## Band renormalisation from relative displacements

**Conventions.** The nuclei sit at $\mathbf R_l+\mathbf u_l$, where $l$ runs over the atoms of a periodic volume $V$. Cartesian indices $a,b$ that occur twice are summed. A non-degenerate electron level $\varepsilon$ is taken as a function of static nuclear positions (adiabatic approximation), so no phonon energies enter the denominators. It is expanded to second order in the displacements, with

$$\Phi_{ll'}^{ab}=\frac{\partial^2\varepsilon}{\partial u_{la}\,\partial u_{l'b}}\bigg|_{0},\qquad \Phi_{ll'}^{ab}=\Phi_{l'l}^{ba}.$$

The nuclei vibrate harmonically, so $\langle\mathbf u_l\rangle=0$ and the mean shift is

$$\Delta\varepsilon=\tfrac12\sum_{ll'}\Phi_{ll'}^{ab}\langle u_{la}u_{l'b}\rangle .$$

The ions are rigid: the electron potential is a sum of terms $V_l(\mathbf r-\mathbf R_l-\mathbf u_l)$. The part of $\Delta\varepsilon$ from first-order perturbation theory in the second derivative of $V_l$ is the Debye-Waller term. The part from second-order perturbation theory in the first derivative is the Fan term.

### Problem 1. A level tied to one atom

An electron of mass $m$ moves in the well $\tfrac12K(x-u)^2$ carried by a single atom with displacement $u$. Find the Fan and Debye-Waller terms of the oscillator level $n$.

**Solution.** Expanding the well gives

$$\tfrac12K(x-u)^2=\tfrac12Kx^2-Kux+\tfrac12Ku^2 .$$

The last term is a constant, so the Debye-Waller shift is $+\tfrac12Ku^2$. The linear term connects level $n$ to $n\pm1$. With $\Omega=\sqrt{K/m}$ the squared matrix elements of $x$ are $\hbar(n+1)/(2\Omega m)$ and $\hbar n/(2\Omega m)$, so

$$\Delta\varepsilon_{\rm Fan}=\frac{K^2u^2\hbar}{2\Omega m}\left[\frac{n+1}{-\hbar\Omega}+\frac{n}{\hbar\Omega}\right]=-\frac{K^2u^2}{2\Omega^2m}=-\tfrac12Ku^2 .$$

The two terms cancel for every $n$. The same holds for any one-centre potential $V_1(\mathbf r-\mathbf R_1-\mathbf u_1)$: displacing the centre is a unitary translation of the Hamiltonian, which leaves its eigenvalues unchanged.

### Problem 2. The general shift

Use translation invariance to write $\Delta\varepsilon$ in terms of relative displacements. Find a condition under which it becomes a sum over pairs.

**Solution.** A common displacement of all atoms leaves $\varepsilon$ unchanged, whatever the other displacements are. Hence $\sum_{l'}\partial\varepsilon/\partial u_{l'b}=0$ for all $\{\mathbf u_l\}$. Differentiating with respect to $u_{la}$ gives the sum rule

$$\sum_{l'}\Phi_{ll'}^{ab}=0,$$

and the symmetry of $\Phi$ gives the same rule for the sum over $l$. The displacement $\mathbf u_0$ of any reference atom can therefore be subtracted from both factors:

$$\Delta\varepsilon=\tfrac12\sum_{ll'}\Phi_{ll'}^{ab}\big\langle(\mathbf u_l-\mathbf u_0)_a(\mathbf u_{l'}-\mathbf u_0)_b\big\rangle .$$

The sum of Fan and Debye-Waller terms thus depends on relative displacements only.

For the pair form, expand

$$(\mathbf u_l-\mathbf u_{l'})_a(\mathbf u_l-\mathbf u_{l'})_b=u_{la}u_{lb}+u_{l'a}u_{l'b}-u_{la}u_{l'b}-u_{l'a}u_{lb}.$$

After multiplication by $\Phi_{ll'}^{ab}$ and summation, the first two products vanish by the sum rule. The last two have equal averages if

$$\langle u_{la}u_{l'b}\rangle=\langle u_{lb}u_{l'a}\rangle .$$

Under this condition the sum equals $-2\sum\Phi_{ll'}^{ab}\langle u_{la}u_{l'b}\rangle=-4\Delta\varepsilon$, so

$$\boxed{\;\Delta\varepsilon=-\tfrac14\sum_{ll'}\Phi_{ll'}^{ab}\big\langle(\mathbf u_l-\mathbf u_{l'})_a(\mathbf u_l-\mathbf u_{l'})_b\big\rangle\;}$$

The condition holds when all atoms move along one fixed direction $\mathbf e$, since both averages are then proportional to $e_ae_b$.

### Problem 3. A level shared by several atoms

Let the atoms lie on a line perpendicular to $\mathbf e$ and move along $\mathbf e$ by $u_l$. Each contributes an isotropic well $\tfrac12K_l|\mathbf r-\mathbf R_l-u_l\mathbf e|^2$. Find both terms and check the pair form.

**Solution.** Put the line through the origin and let $x=\mathbf r\cdot\mathbf e$. The part of the potential that contains displacements is $\tfrac12\sum_lK_l(x-u_l)^2$. With $K=\sum_lK_l$ the linear term is $-x\sum_lK_lu_l$, and the calculation of Problem 1 gives

$$\Delta\varepsilon_{\rm DW}=\tfrac12\sum_lK_l\langle u_l^2\rangle,\qquad \Delta\varepsilon_{\rm Fan}=-\tfrac12\,\frac1K\Big\langle\Big(\sum_lK_lu_l\Big)^2\Big\rangle .$$

The second derivative along $\mathbf e$ is therefore $\varphi_{ll'}=K_l\delta_{ll'}-K_lK_{l'}/K$, which obeys the sum rule. The pair form gives

$$\Delta\varepsilon=\tfrac14\,\frac1K\sum_{ll'}K_lK_{l'}\langle(u_l-u_{l'})^2\rangle .$$

For two equal atoms, $K_1=K_2=K/2$, this is $\tfrac18K\langle(u_1-u_2)^2\rangle$.

### Problem 4. Acoustic modes as $q\to0$

An acoustic branch has frequency $\omega=vq$ and polarisation $\mathbf e$, the same on all atoms. The crystal mass is $M$. Find how the Fan term, the Debye-Waller term and their sum depend on $q$ per unit of phonon occupation.

**Solution.** Take the modes $\mathbf q$ and $-\mathbf q$ together as two standing waves,

$$\mathbf u_l=\mathbf e\,[Q_1\cos(\mathbf q\cdot\mathbf R_l)+Q_2\sin(\mathbf q\cdot\mathbf R_l)] .$$

The kinetic energy is $\tfrac14M(\dot Q_1^2+\dot Q_2^2)$, so each amplitude is an oscillator of mass $M/2$. If both have occupation $n$, then $\langle Q_1Q_2\rangle=0$ and

$$\langle Q_1^2\rangle=\langle Q_2^2\rangle=A=\frac{2\hbar}{M\omega}\left(n+\tfrac12\right),\qquad \langle u_{la}u_{l'b}\rangle=e_ae_bA\cos(\mathbf q\cdot\mathbf R_{ll'}),$$

with $\mathbf R_{ll'}=\mathbf R_l-\mathbf R_{l'}$. The condition for the pair form is met.

For rigid ions the Debye-Waller term is diagonal in $l$. It equals $\tfrac12AD$, where $D$ is the sum of its second derivatives along $\mathbf e$ and does not depend on $q$. For a localised level coupled to finitely many atoms, the sum rule makes the Fan term tend to $-\tfrac12AD$. For $D\neq0$ each term separately contributes to $\partial\varepsilon/\partial n$ an amount that diverges as $1/\omega$.

With $\varphi_{ll'}=e_a\Phi_{ll'}^{ab}e_b$, the pair form gives for the sum

$$\frac{\partial\varepsilon}{\partial n}=-\frac{\hbar}{M\omega}\sum_{ll'}\varphi_{ll'}\,[1-\cos(\mathbf q\cdot\mathbf R_{ll'})] .$$

Let $\hat{\mathbf q}=\mathbf q/q$, and let $\sum_{ll'}|\varphi_{ll'}|(\hat{\mathbf q}\cdot\mathbf R_{ll'})^2$ be finite, as for a localised level coupled to finitely many atoms. The leading term is then

$$\frac{\partial\varepsilon}{\partial n}\simeq-\frac{\hbar q}{2Mv}\sum_{ll'}\varphi_{ll'}(\hat{\mathbf q}\cdot\mathbf R_{ll'})^2 .$$

The divergences cancel, and what remains is linear in $q$ if the last sum is not zero.

*Bloch levels.* For a non-degenerate Bloch level, separate off the Fan terms whose intermediate state lies in the same band, because their denominators tend to zero with $q$. Let $F(q)$ be the interband Fan coefficient, summed over $\pm\mathbf q$ and normalised like $D$. A uniform displacement conserves the wavevector, and perturbation theory excludes the level itself as an intermediate state, so $F(0)=-D$. The sum over $\pm\mathbf q$ makes $F$ even in $q$. If $F$ is twice differentiable along the chosen direction, then $F(q)+D=O(q^2)$. Multiplication by the prefactor $1/\omega$ makes the interband $\partial\varepsilon/\partial n$ of order $q$.

### Problem 5. Thermal amplitude of a TA mode in germanium

A transverse wave in a cubic crystal runs along $[110]$ and is polarised along $[1\bar10]$. Find $A$ for $k_BT\gg\hbar\omega$ from the elastic energy.

**Solution.** Let $s=(x+y)/\sqrt2$ be the coordinate along $[110]$ and $f(s)$ the displacement along $[1\bar10]$. Then $u_x=f/\sqrt2$ and $u_y=-f/\sqrt2$, and the strains are

$$\epsilon_{xx}=\tfrac12f',\qquad\epsilon_{yy}=-\tfrac12f',\qquad\epsilon_{xy}=0 .$$

The cubic elastic energy density becomes

$$\tfrac12C_{11}(\epsilon_{xx}^2+\epsilon_{yy}^2)+C_{12}\epsilon_{xx}\epsilon_{yy}+2C_{44}\epsilon_{xy}^2=\tfrac12C'f'^2,\qquad C'=\tfrac12(C_{11}-C_{12}).$$

Integrated over $V$, each standing wave has the energy $\tfrac14C'Vq^2\,Q^2$. Equipartition sets its mean to $\tfrac12k_BT$, so

$$A=\frac{2k_BT}{C'Vq^2}.$$

This agrees with Problem 4, since $n+\tfrac12\to k_BT/\hbar\omega$ and $M\omega^2=C'Vq^2$. The compiled values $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (Råsander 2015) give $C'=$ 40.5 GPa for germanium.

### Problem 6. Shift of a localised level in germanium

A model level is shared equally by two sites of one sublattice of germanium. Their separation along $[110]$ is assumed to be $d=$ 0.4 nm, and the total well curvature is assumed to be $K=$ 2 eV/nm². The crystal is a periodic cube of assumed edge $L=$ 50 nm at $T=$ 300 K. Find the shift from the TA waves of Problem 5 with $\mathbf q=\pm(2\pi/L)(j,j,0)$ for $j=1$, $j=2$ and $j=4$, again for $k_BT\gg\hbar\omega$.

**Solution.** The sites lie on a line perpendicular to the polarisation, so Problem 3 applies. The averages of Problem 4 give

$$\langle u_1^2\rangle=\langle u_2^2\rangle=A,\qquad\langle u_1u_2\rangle=A\cos qd.$$

Therefore

$$\Delta\varepsilon_{\rm DW}=\tfrac12KA,\qquad\Delta\varepsilon_{\rm Fan}=-\tfrac12KA\cos^2\frac{qd}2,\qquad\Delta\varepsilon=\tfrac12KA\sin^2\frac{qd}2 .$$

Inserting $A$ and letting $q\to0$ at fixed $V$ gives

$$\Delta\varepsilon\to\frac{K\,k_BT\,d^2}{4C'V}.$$

The wavenumber has dropped out: $\partial\varepsilon/\partial n$ falls as $q$ while the thermal occupation grows as $1/q$. With $q=2\pi\sqrt2\,j/L$, each row of the table holds the joint contribution of $\mathbf q$ and $-\mathbf q$.

| $j$ | Wavelength (nm) | Debye-Waller (eV) | Fan (eV) | Sum (eV) |
|---|---|---|---|---|
| 1 | 35.4 | 5.1811 × 10⁻⁸ | −5.1745 × 10⁻⁸ | 6.54 × 10⁻¹¹ |
| 2 | 17.7 | 1.2953 × 10⁻⁸ | −1.2887 × 10⁻⁸ | 6.53 × 10⁻¹¹ |
| 4 | 8.84 | 3.2382 × 10⁻⁹ | −3.1732 × 10⁻⁹ | 6.50 × 10⁻¹¹ |

The limiting value is 6.55 × 10⁻¹¹ eV. From $j=4$ to $j=1$ the Debye-Waller term grows by a factor of 16, while the sum changes by a fraction 0.0063 of its value. At $j=1$ the root-mean-square displacement of a site is 0.228 pm, and the sum is a fraction 0.00126 of the Debye-Waller term. The level responds to the relative displacement of its two sites, and their common motion leaves it unshifted.

The wavenumber $q$, treated as continuous, is varied in the plot of the Debye-Waller term and the sum, with $K=$ 2 eV/nm², $d=$ 0.4 nm, $L=$ 50 nm and $T=$ 300 K held fixed. Towards small $q$ the Debye-Waller term rises steeply, while the sum stays nearly level.

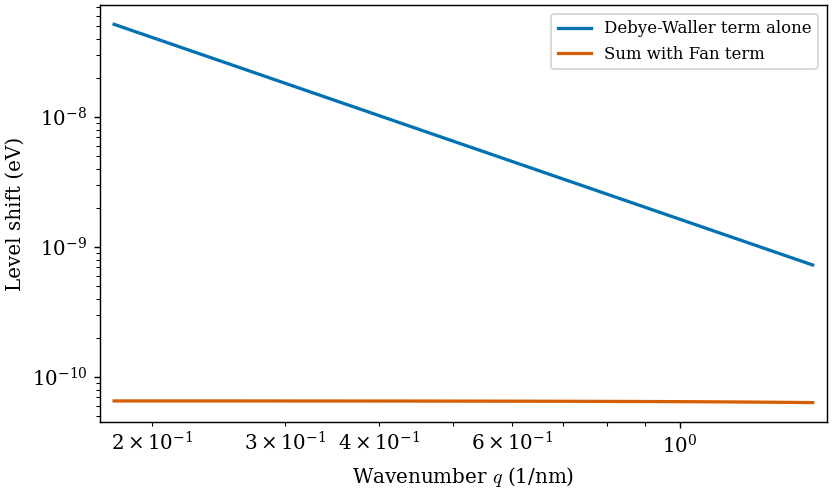

